PROJECTED MASSES OF AN ELLIPSOIDAL VALLEY ON ANY SURFACE

1. Statement

An electron in an ellipsoidal conduction valley has the bulk energy

E(k) = (ħ²/2) Σ w_ab k_a k_b, with a, b = 1, 2, z.

Here k is measured from the valley minimum and E from the valley bottom. The inverse mass tensor w is real, symmetric and positive definite, and M = w⁻¹ is the mass tensor. Axis z is the surface normal; axes 1 and 2 lie in the surface. The indexes i and j take the values 1 and 2 alone.

Let a potential V(z) confine the electron along z. Then subband ν of this valley has the energy

E_ν(k₁, k₂) = ε_ν + (ħ²/2) Σ S_ij k_i k_j,

and three statements hold.

(a) The levels ε_ν are those of a one-dimensional particle in V(z) with the confinement mass
m_z = 1/w_zz.

(b) The in-plane inverse mass tensor is
S_ij = w_ij − w_iz w_jz / w_zz.
Its inverse, the in-plane mass tensor, is the 1,2 block of M.

(c) The masses obey
m_z det(S⁻¹) = det M.
For a valley with longitudinal mass m_l and transverse mass m_t, the right side is m_l m_t².

For such a valley let c be the cosine of the angle between valley axis and surface normal. The in-plane principal masses are m_t and

m_h = m_t c² + m_l (1 − c²),

and the confinement mass is

m_z = m_l m_t / m_h.

For the six X valleys of silicon, whose axes are the cube axes, a (111) surface has c² = 1/3 for every valley. Hence all six share

m_z = 3 m_l m_t / (m_t + 2m_l), with in-plane masses m_t and m_h = (m_t + 2m_l)/3.

2. Premises

P1. Each valley is described by its own envelope function ψ, and valleys are not coupled.
P2. The tensor w has the same value wherever ψ differs from zero.
P3. The potential V is real and depends on z alone.
P4. The envelope either vanishes at hard walls or is square integrable along z. The levels ε_ν are bound states.
P5. Each state is doubly degenerate in spin.

The envelope Hamiltonian follows from the bulk energy by replacing ħk_a with the operator p_a = −iħ ∂/∂x_a:

H = ½ Σ w_ab p_a p_b + V(z).

The operators p_a commute with one another and w is constant, so the order of factors does not matter.

3. Proof of (a) and (b)

Step 1: separate the in-plane motion. Since H does not depend on x₁ or x₂, p₁ and p₂ commute with H. Write

ψ = exp(i k₁x₁ + i k₂x₂) φ(z).

On this function p_i acts as the number ħk_i. The function φ therefore obeys H_k φ = Eφ with

H_k = ½ w_zz p_z² + ħ (Σ w_iz k_i) p_z + (ħ²/2) Σ w_ij k_i k_j + V(z).

The cross term has no factor ½ because w_iz and w_zi both contribute.

Step 2: complete the square. Positive definiteness gives w_zz > 0, so we may define

β = (Σ w_iz k_i) / w_zz.

Expanding a square gives

½ w_zz (p_z + ħβ)² = ½ w_zz p_z² + ħ w_zz β p_z + ½ ħ² w_zz β².

The middle term on the right is the cross term of H_k. The last term equals

(ħ²/2) (Σ w_iz k_i)² / w_zz = (ħ²/2) Σ (w_iz w_jz / w_zz) k_i k_j.

It is absent from H_k and must be subtracted. Hence

H_k = ½ w_zz (p_z + ħβ)² + V(z) + (ħ²/2) Σ S_ij k_i k_j,

with S_ij as stated in (b).

Step 3: remove β by a phase. Put φ(z) = exp(−iβz) ζ(z). Differentiation gives

p_z φ = exp(−iβz) (p_z − ħβ) ζ,

so that (p_z + ħβ) φ = exp(−iβz) p_z ζ. Applying the operator twice and cancelling the common phase leaves

[½ w_zz p_z² + V(z)] ζ = ε ζ, with ε = E − (ħ²/2) Σ S_ij k_i k_j.

This is the one-dimensional Schrödinger equation for a particle of mass 1/w_zz. It contains neither k₁ nor k₂, so its levels ε_ν are the same for every in-plane wave vector.

Step 4: check the boundary conditions. The phase factor has modulus one. Thus φ vanishes at a wall exactly when ζ does, and φ is square integrable exactly when ζ is. Multiplication by the phase can be undone, so each bound solution φ corresponds to one solution ζ. This proves (a) and the formula for S in (b).

Step 5: interpret the phase. The normal velocity operator is

v_z = ∂H/∂p_z = w_zz p_z + Σ w_iz p_i.

At fixed k₁ and k₂ it is w_zz (p_z + ħβ). Its mean in a bound state is therefore w_zz ⟨ζ|p_z|ζ⟩. A bound state of the one-dimensional equation with real V can be taken real, and the mean of p_z in a real bound function is zero. The mean normal velocity thus vanishes, while the mean normal momentum is −ħβ. The subtraction in S expresses this shift of momentum.

4. Proof of (c) and of the block rule

Let b be the column with components b_i = w_iz/w_zz, let b^T be its transpose, and let 1₂ be the 2 × 2 unit matrix. Written in blocks, with the in-plane indexes first,

w = L D L^T,

L = [ 1₂, b ; 0, 1 ],
D = [ S, 0 ; 0, w_zz ].

A semicolon separates block rows. Multiplication confirms the factorization: the upper left block is S + w_zz b b^T, whose elements are S_ij + w_iz w_jz/w_zz = w_ij. The off-diagonal block is w_zz b, whose elements are w_iz. The last element is w_zz.

L is triangular with unit diagonal, so det L = 1 and

det w = w_zz det S.

Both sides are nonzero. Taking reciprocals gives

det M = (1/w_zz) det(S⁻¹) = m_z det(S⁻¹),

which is (c). The principal values of M for an axial valley are m_l, m_t and m_t, so det M = m_l m_t².

For the block rule, invert the factorization:

M = (L^T)⁻¹ D⁻¹ L⁻¹, with L⁻¹ = [ 1₂, −b ; 0, 1 ].

The upper left block of this product is S⁻¹. The in-plane mass tensor is therefore the 1,2 block of M, as stated in (b).

The last diagonal element of the same product is

M_zz = 1/w_zz + b^T S⁻¹ b.

The tensor S is positive definite: for any nonzero pair (k₁, k₂), the choice k_z = −β makes the positive form Σ w_ab k_a k_b equal to Σ S_ij k_i k_j. Hence M_zz ≥ m_z, with equality when both w_1z and w_2z vanish. The two rules differ in kind: the confinement mass is the reciprocal of an element of w, whereas the in-plane masses come from a block of M.

5. Axial valley at any angle

Let n be the unit vector along the valley axis. The mass tensor has the value m_l along n and m_t across it:

M = m_t 1₃ + (m_l − m_t) n n^T,

where 1₃ is the 3 × 3 unit matrix. Inverting the principal values gives

w = (1/m_t) 1₃ + (1/m_l − 1/m_t) n n^T.

Both expressions are even in n, so the two valleys on opposite ends of one axis have equal masses.

With n_z = c, the confinement mass follows from

1/m_z = w_zz = c²/m_l + (1 − c²)/m_t.

Combining the fractions gives m_z = m_l m_t / [m_t c² + m_l (1 − c²)].

For the in-plane motion use the block rule. If n_p is the projection of n onto the surface, then

S⁻¹ = m_t 1₂ + (m_l − m_t) n_p n_p^T, with |n_p|² = 1 − c².

A direction in the surface at right angles to n_p has mass m_t. The direction of n_p has mass

m_t + (m_l − m_t)(1 − c²) = m_t c² + m_l (1 − c²) = m_h.

If c² = 1, the projection vanishes and both in-plane masses are m_t. The product m_z m_t m_h is m_l m_t² at every angle, in agreement with (c).

For valleys on the three cube axes, c² is the squared component of the surface normal along the valley axis. Three surfaces give:

Surface (001), 2 valleys: c² = 1, m_z = m_l, m_h = m_t.
Surface (001), 4 valleys: c² = 0, m_z = m_t, m_h = m_l.
Surface (110), 4 valleys: c² = 1/2, m_z = 2m_l m_t/(m_l + m_t), m_h = (m_l + m_t)/2.
Surface (110), 2 valleys: c² = 0, m_z = m_t, m_h = m_l.
Surface (111), 6 valleys: c² = 1/3, m_z = 3m_l m_t/(m_t + 2m_l), m_h = (m_t + 2m_l)/3.

The second in-plane mass is m_t in every line.

Two consequences follow for a general surface. First, the three values of c² sum to 1 because the normal is a unit vector. Summing 1/m_z over the three axes therefore gives

Σ 1/m_z = 1/m_l + 2/m_t,

whatever the orientation. Turning the surface redistributes the inverse confinement masses among the valleys but leaves their mean unchanged.

Second, 1/m_z is linear in c², with nonzero slope if m_l ≠ m_t. All six confinement masses are then equal if and only if all three c² are 1/3, that is, if the normal is a cube diagonal. On a (111) surface a common V(z) consequently gives all six valleys the same ladder of levels.

The tilt angle θ of the surface normal from [001] towards [110] is varied in the figure, which shows m_z for fixed bulk masses, assumed to be m_l = 0.9 m₀ and m_t = 0.2 m₀, where m₀ is the free-electron mass. The [001] valleys have c² = cos²θ, and the four valleys on [100] and [010] have c² = ½ sin²θ. Their curves cross once, at the (111) surface with θ = 54.7°, where all six valleys share m_z = 0.270 m₀.

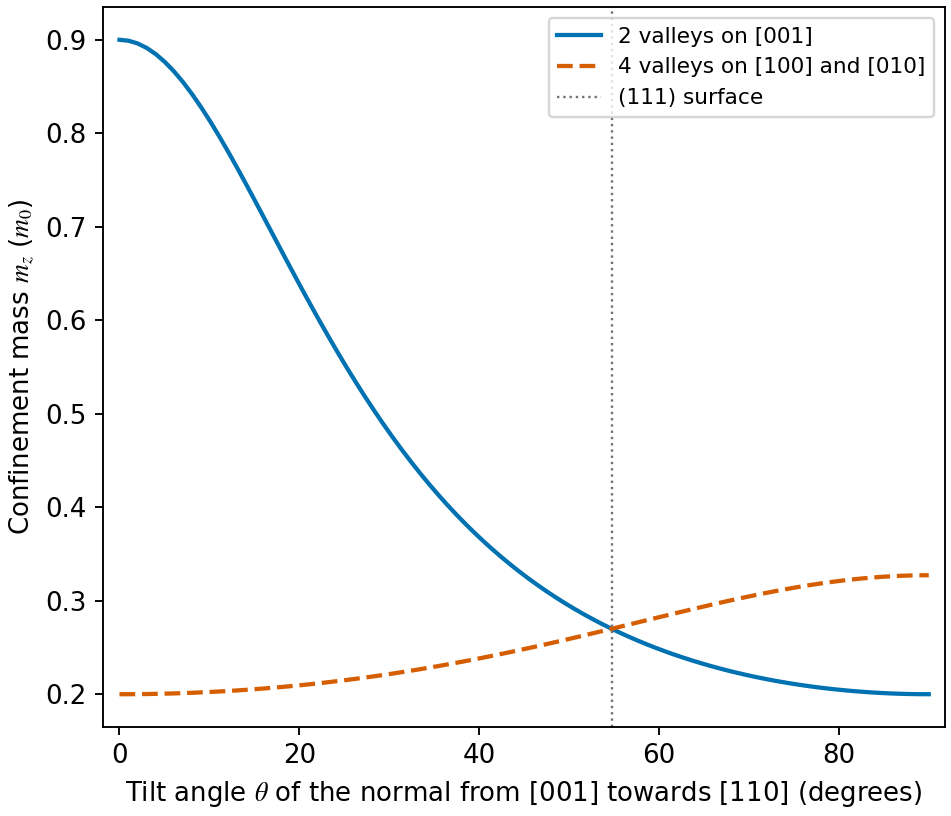

6. The (111) surface in explicit axes

Take the orthonormal axes

e₁ = [1, −1, 0]/√2,
e₂ = [1, 1, −2]/√6,
e_z = [1, 1, 1]/√3.

For the valleys on the [001] axis, the components of n are the scalar products with these axes:

n = (0, −√(2/3), 1/√3).

With δ = 1/m_l − 1/m_t, the tensor elements needed are

w_zz = 1/m_t + δ/3,
w_2z = −(√2/3) δ,
w_22 = 1/m_t + 2δ/3,
w_11 = 1/m_t, and w_12 = w_1z = 0.

Thus S_11 = 1/m_t and S_12 = 0. The remaining element is

S_22 = w_22 − w_2z²/w_zz = (w_22 w_zz − w_2z²)/w_zz.

Its numerator is

(1/m_t + 2δ/3)(1/m_t + δ/3) − 2δ²/9 = 1/m_t² + δ/m_t = 1/(m_l m_t).

The denominator is (m_t + 2m_l)/(3m_l m_t). Therefore S_22 = 3/(m_t + 2m_l) = 1/m_h. The direct projection and the block rule agree. The mass m_h belongs to the direction e₂ and m_t to e₁.

For the other axes, the unit vectors u along the projected valley axes are, in the components (1, 2),

[100]: u = (√3/2, 1/2),
[010]: u = (−√3/2, 1/2),
[001]: u = (0, −1).

They are separated by angles of 2π/3. Each valley has

S = (1/m_t) 1₂ + (1/m_h − 1/m_t) u u^T.

Summing u u^T over the three axes gives (3/2) 1₂: each diagonal sum is 3/2 and the off-diagonal terms cancel. The valley average is therefore isotropic:

mean of S = ½ (1/m_t + 1/m_h) 1₂ = (1/m_c) 1₂,

m_c = 2m_t m_h/(m_t + m_h) = m_t (m_t + 2m_l)/(m_l + 2m_t).

7. Density of states and conductivity

At an energy η above a subband bottom, the occupied region of the k₁, k₂ plane is the ellipse Σ S_ij k_i k_j ≤ 2η/ħ². Its semiaxes are √(2m_t η)/ħ and √(2m_h η)/ħ, so its area is 2πη√(m_t m_h)/ħ².

Each spin state occupies (2π)² of k-plane area per unit surface area. Multiplying by two spins and six valleys, then differentiating with respect to η, gives the density of states of one (111) subband ladder step:

g = 6 m_d/(πħ²), with m_d = √(m_t m_h).

By (c), m_d² m_z = m_l m_t². For fixed bulk masses, a larger confinement mass thus entails a smaller density-of-states mass.

For the conductivity, assume a relaxation time τ that is independent of energy, direction and valley, and a weak in-plane electric field F. In a steady state the distribution is displaced by Δk = −eFτ/ħ, where e is the elementary charge. The velocity is v_i = ħ Σ S_ij k_j. With n_v electrons per area in a valley, its current density per unit width is

j = −e n_v ħ S Δk = e² n_v τ S F.

In equilibrium the six valleys on a (111) surface hold equal populations, because their levels and densities of states are equal. Summing over them gives j = (e² N τ/m_c) F, where N is the total sheet density. The mass in the mobility eτ/m_c is therefore m_c, and the conductivity is isotropic although each valley is not.

8. Numerical illustration

Consider a model sheet with six silicon-type X valleys, (111) faces and hard walls a distance d = 4 nm apart. Its bulk masses are assumed to be m_l = 0.9 m₀ and m_t = 0.2 m₀, where m₀ is the free-electron mass. All results below belong to this model.

For the [001] valleys, the elements of w in units of 1/m₀ are

w_zz = 3.70,
w_2z = 1.83,
w_22 = 2.41.

The confinement mass is m_z = 1/w_zz = 0.270 m₀. The in-plane inverse mass along e₂ is

S_22 = w_22 − w_2z²/w_zz = 1.50 / m₀,

which gives m_h = 0.667 m₀. Omitting the cross term would give 1/w_22 = 0.415 m₀, which is too small. Along e₁ the mass is m_t.

The determinant rule can be checked directly:

m_z m_t m_h = 0.0360 m₀³,
m_l m_t² = 0.0360 m₀³.

The derived averages are m_d = 0.365 m₀ and m_c = 0.308 m₀.

Hard walls require ζ to be proportional to sin(νπz/d), with ν = 1, 2, 3 and so on. Substitution into the one-dimensional equation gives

ε_ν = π²ħ²ν²/(2m_z d²).

The lowest level lies at ε₁ = 87.0 meV, and the next lies ε₂ − ε₁ = 3ε₁ = 261 meV above it. Both levels are shared by all six valleys.

The density of states of the lowest level is g = 9.15 × 10¹⁴ eV⁻¹ cm⁻². For a sheet density N = 5 × 10¹² cm⁻² at zero temperature, the Fermi energy above ε₁ is N/g = 5.46 meV. This is smaller than ε₂ − ε₁, so the electrons occupy the lowest level alone, with equal numbers in the six valleys.